# How does the steady surface composition of a sputtered Ni–Pt target scale?

**Question.** I sputter a Ni–Pt target for silicide contacts with 400 eV Ar⁺. With no bulk transport, the flux leaving the target should finally have the bulk composition, so that

$$\frac{c_A^s}{c_B^s}=\frac{c_A^b}{c_B^b}\,\frac{y_B}{y_A},$$

where $y_A$ and $y_B$ are the yields per unit surface fraction. Which parameters really matter here, what do the limits look like, and where are the crossovers?

---

**Answer.** The steady surface depends on two numbers: the bulk fraction and the yield ratio. Without diffusion, the ion flux, the number of atoms per area in the mixed layer, the yields and the bulk fraction set how fast it is reached. Diffusion extends the change below the mixed layer, with a decay length equal to the interdiffusion coefficient divided by the recession speed.

## Premises and balance

Let A be Ni and B be Pt. Write $c$ for the bulk atomic fraction of A and $x$ for its surface fraction. An ion ejects $y_Ax$ atoms of A and $y_B(1-x)$ atoms of B on average.

I assume that:

- all ejected atoms come from a mixed surface layer holding a fixed number $N$ of atoms per area;
- $y_A$ and $y_B$ are constants;
- nothing is redeposited and no argon is retained;
- the target is semi-infinite and, for now, has no diffusion.

Each ejected atom is replaced by one from the bulk as the surface recedes. For ion flux $J$,

$$N\frac{dx}{dt}=J\left\{c\,[y_Ax+y_B(1-x)]-y_Ax\right\}.$$

Setting the right side to zero says that the emitted fraction of A equals $c$. With $r=y_A/y_B$ this gives

$$x_s=\frac{c}{c+r(1-c)},$$

which is your formula.

## Dimensional analysis

The dimensional quantities are $J$ (1/(area·time)), $N$ (1/area) and $t$. They form one dimensionless group, $Jt/N$. In the steady state $t$ drops out, and $J$ and $N$ alone form no dimensionless group, so both drop out too. That leaves $c$, $y_A$ and $y_B$. The balance is homogeneous in the yields, so a common factor cancels and $x_s=f(c,r)$. Within these premises, ion energy affects $x_s$ only through $r$.

In logarithmic form,

$$\ln\frac{x_s}{1-x_s}=\ln\frac{c}{1-c}-\ln r .$$

The yield ratio shifts the log-ratio of the composition rigidly. The surface is half A at $r^*=c/(1-c)$.

## Small and large regimes

Every limit has the same structure: a leading term $L$ divided by $1+\rho$. Hence

$$\frac{L}{1+\rho}=L(1-\rho+\rho^2-\dots),\qquad |\rho|<1 .$$

Keeping $L(1-\rho)$ leaves a relative error of exactly $-\rho^2$, and the crossover lies at $|\rho|=1$.

For numbers, take a target with bulk Ni fraction 0.9. The model yields are assumed: $y_A=$ 1.8 and $y_B=$ 1.2, so $r=$ 1.50. The results below are therefore the model's.

| Regime | Quantity | $L$ | $\rho$ | $\rho$ here | $L(1-\rho)$ here |
|---|---|---|---|---|---|
| $r\ll r^*$ | $x_s$ | $1$ | $r(1-c)/c$ | 0.167 | 0.8333 |
| $r\gg r^*$ | $x_s$ | $c/[r(1-c)]$ | $c/[r(1-c)]$ | 6 | series diverges |
| $r\to1$ | $x_s$ | $c$ | $(1-c)(r-1)$ | 0.0500 | 0.8550 |
| $c\to0$ | $x_s$ | $c/r$ | $c(1-r)/r$ | −0.300 | 0.7800 |
| $c\to1$ | $1-x_s$ | $r(1-c)$ | $(1-c)(r-1)$ | 0.0500 | 0.1425 |

The full formula gives $x_s=$ 0.8571 and $1-x_s=$ 0.1429. The surface is enriched in Pt, the component with the lower yield per surface fraction. This target lies on the small-$r$ side of its crossover, $r^*=$ 9, even though $r>1$: the high Ni content keeps the surface mostly Ni.

The surface Ni fraction $x_s$ is plotted against the yield ratio $r$ on logarithmic axes, with the bulk Ni fraction held at 0.9. The leading terms for small and large $r$ meet at $r^*=$ 9, where the full formula gives half their common value. The model target, at $r=$ 1.50, lies to the left of this crossover.

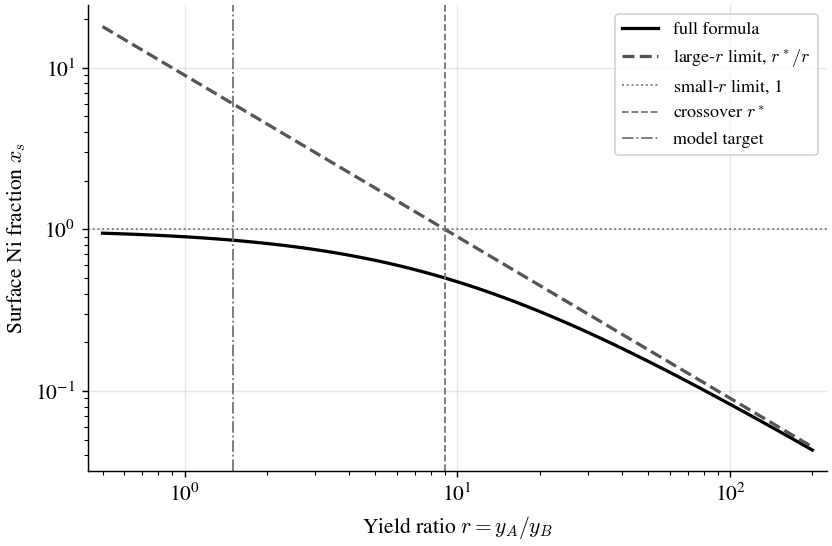

The crossovers in composition follow from the last two rows:

- **Dilute A:** $|\rho|=1$ at $c=r/|1-r|$. This lies inside $0<c<1$ only if $r<1/2$.
- **Dilute B:** $|\rho|=1$ at $1-c=1/|r-1|$. This lies inside the range only if $r>2$.

For the assumed $r$, both dilute series therefore converge at every alloy composition.

**Where is the surface furthest from the bulk?** Setting $dx_s/dc=r/[c+r(1-c)]^2=1$ gives, for $r\ne1$,

$$c_m=\frac{\sqrt r}{1+\sqrt r},\qquad (c-x_s)_m=\frac{\sqrt r-1}{\sqrt r+1}.$$

A negative value means enrichment in A. In the model the greatest shift is 0.101, at $c_m=$ 0.551; the shift at the chosen composition is 0.0429.

**How sensitive is this to the assumed yields?** Differentiation gives $dx_s/d\ln r=-x_s(1-x_s)$. To first order, a small relative change $\delta$ in $r$ moves $x_s$ by $-$0.122$\,\delta$.

## Fluence: early and late

Let $\Phi=Jt$ and $\bar y=c\,y_B+(1-c)\,y_A$. The balance is linear in $x$. Starting from a surface of bulk composition,

$$x=c+(x_s-c)\left(1-e^{-\Phi/\Phi_c}\right),\qquad \Phi_c=\frac{N}{\bar y}.$$

- **Early,** $\Phi\ll\Phi_c$: 

$$x-c\simeq-c(1-c)(y_A-y_B)\frac{\Phi}{N}\left(1-\frac{\Phi}{2\Phi_c}\right).$$

- **Late,** $\Phi\gg\Phi_c$: the remaining difference is $x-x_s=(c-x_s)e^{-\Phi/\Phi_c}$.

The initial tangent reaches $x_s$ at $\Phi=\Phi_c$, which marks the crossover. Multiplying both yields by $\lambda$ leaves $x_s$ alone and divides $\Phi_c$ by $\lambda$.

Assume a layer thickness $d=$ 1 nm and an atomic density $n=$ 9 × 10²² cm⁻³, so $N=nd$. Then $\Phi_c=$ 7.14 × 10¹⁵ cm⁻². At an ion current density of 1 mA/cm², with singly charged ions, this takes 1.14 s.

The total yield also relaxes. It starts at the arithmetic mean $c\,y_A+(1-c)\,y_B=$ 1.740 and ends at the harmonic mean:

$$\frac1{Y_s}=\frac{c}{y_A}+\frac{1-c}{y_B},\qquad Y_s=\text{1.714}.$$

## What if the bulk does diffuse?

Now add a constant interdiffusion coefficient $D$ below the layer, with uniform $n$. The steady recession speed is $v=JY_s/n$. Dimensional analysis admits a new group, $P=vd/D$, so the balance must decide whether $x_s$ depends on it.

Let $z$ be depth below the layer, in the frame of the receding surface. The steady flux of A towards the surface is the same at every depth:

$$n\left(v\,c(z)+D\frac{dc}{dz}\right)=nvc .$$

Here $c$ without an argument is the deep bulk value, where the gradient vanishes. The emitted fraction must again equal $c$, so **$x_s$ does not depend on $P$**. Absence of diffusion is sufficient for your formula, but not necessary in a semi-infinite target. The profile is

$$c(z)=c+(x_s-c)e^{-vz/D}.$$

What does change is the amount of A missing per area, including the mixed layer:

$$n(c-x_s)\left(d+\frac Dv\right)=n(c-x_s)\,d\left(1+\frac1P\right).$$

- **Weak diffusion,** $P\gg1$: the deficit sits in the mixed layer, with relative correction $1/P$.
- **Strong diffusion,** $P\ll1$: it approaches $n(c-x_s)D/v$, with relative correction $P$.

The crossover is $D^*=vd$. For the model target $v=$ 1.19 nm/s and $D^*=$ 1.19 nm²/s. The single-exponential fluence law above was derived for $D=0$; the steady surface ratio holds for either regime of $P$.